A crystal film 200 nm thick must keep at least 30% of its bulk heat conductivity along the film, even in the unfavourable case where every phonon not reflected specularly loses its heat current. Two polishes are on offer, with rms wall roughness $\sigma=1$ nm or 4 nm, and the rougher one is cheaper. Choose the polish, and choose how the wall should enter the calculation: through a specular fraction $p(\theta)$ that depends on the angle $\theta$ from the wall normal, or through one average number $P$. The inputs are round values suited to NaCl near 2 K, with scalar phonons of a single wavelength. The figure's diffuse model describes the unfavourable case.

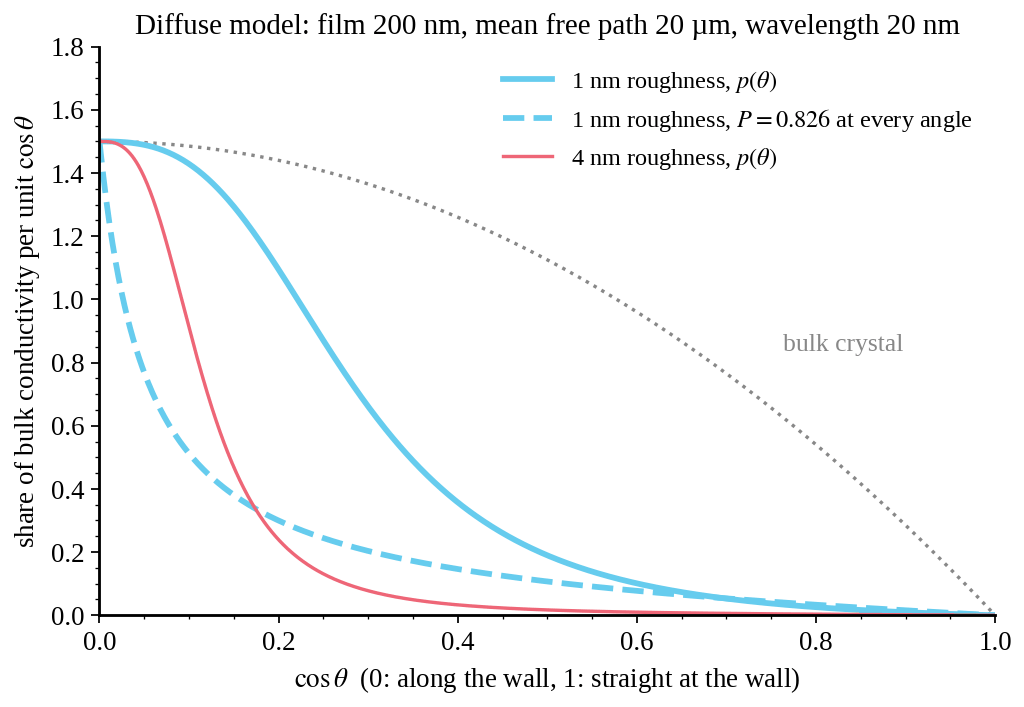

**Turn curves into conductivities.** The area under each curve is the film-to-bulk ratio; the dotted curve encloses 1. Read the thick solid blue curve at steps of 0.1 in $\cos\theta$, take half the first height plus all the others, and multiply by 0.1. You should get about 0.47, so the 1 nm polish passes. Now do the same for the red curve. You should get about 0.2, so the 4 nm polish fails the requirement.

**Test the cheaper method.** The dashed curve describes the same 1 nm wall, with $p(\theta)$ replaced by its average over the striking flux, $P=0.826$. Its area is only 0.20, which would reject a polish that passes. Compare it with the red curve. Left of their crossing red lies higher, right of it dashed does, and the two differences almost cancel. In conductivity, the averaging has turned a 1 nm wall into something close to a 4 nm wall, although the flux-averaged specularity of a real 4 nm wall in this model is just 0.16.

The reason is repetition. At $\cos\theta=0.1$ a phonon travels 2 µm between walls, so it meets a wall ten times within one bulk mean free path of 20 µm. The specular fraction is

$$p(\theta)=e^{-a\cos^2\theta},\qquad a=\frac{16\pi^2\sigma^2}{\lambda^2},$$

where $\lambda$ is the wavelength. For 1 nm roughness, $a=0.395$, and the fraction still specular after ten encounters is $e^{-10(0.395)(0.01)}=0.96$. With the constant $P$ it is $0.826^{10}=0.15$. The average is correct for one encounter of the whole flux, but film conduction depends on many encounters at each separate angle. Use $p(\theta)$.

**Find the roughness margin.** On each solid curve, find where it has dropped to half the height of the dotted one. For near-grazing phonons this happens at about

$$\cos\theta_{1/2}\approx\left(\frac{d}{a\Lambda}\right)^{1/3},$$

with film thickness $d$ and bulk mean free path $\Lambda$. Since $a\propto\sigma^2$, the half-height position scales as $\sigma^{-2/3}$. Four times the roughness should move it inward by $4^{2/3}\approx2.5$, which your two readings can check.

If the area shrinks in the same proportion, the roughness may grow by

$$\left(\frac{0.47}{0.30}\right)^{3/2}\approx2.0$$

before the ratio reaches the requirement. The limit is therefore near 2 nm. The exponent also shows what the other settings do: doubling $d/\Lambda$ widens the surviving group of directions by only $2^{1/3}\approx1.26$, while halving $\sigma$ widens it by $2^{2/3}\approx1.59$, as long as the group stays near grazing.

**Put the lateral scale in the specification.** The formula for $p(\theta)$ treats each patch of wall as a small flat mirror, which needs height variations that are gentle and long compared with $\lambda/2\pi\approx3$ nm. The picture is weakest at grazing angles, exactly where this design earns its conductivity. For a correlation length of 20 nm, a first-order wave calculation leaves the ratio near 0.47 if the field vanishes at the wall, but gives 0.22 to 0.25 if its normal derivative vanishes. The second case fails the requirement, so ask for a longer correlation length. Non-specular phonons then also keep part of their heat current, and even a 4 nm wall might conduct 30% in practice. The requirement gives no credit for that heat, so the 4 nm polish stays rejected.

**Choice:** the 1 nm polish, calculated with $p(\theta)$. It gives 0.47 against the required 0.30, a margin of 0.17 in conductivity ratio or about a factor of two in roughness. This margin is conditional on a wall whose correlation length is well above 20 nm; an rms height alone is not a sufficient order to the polisher.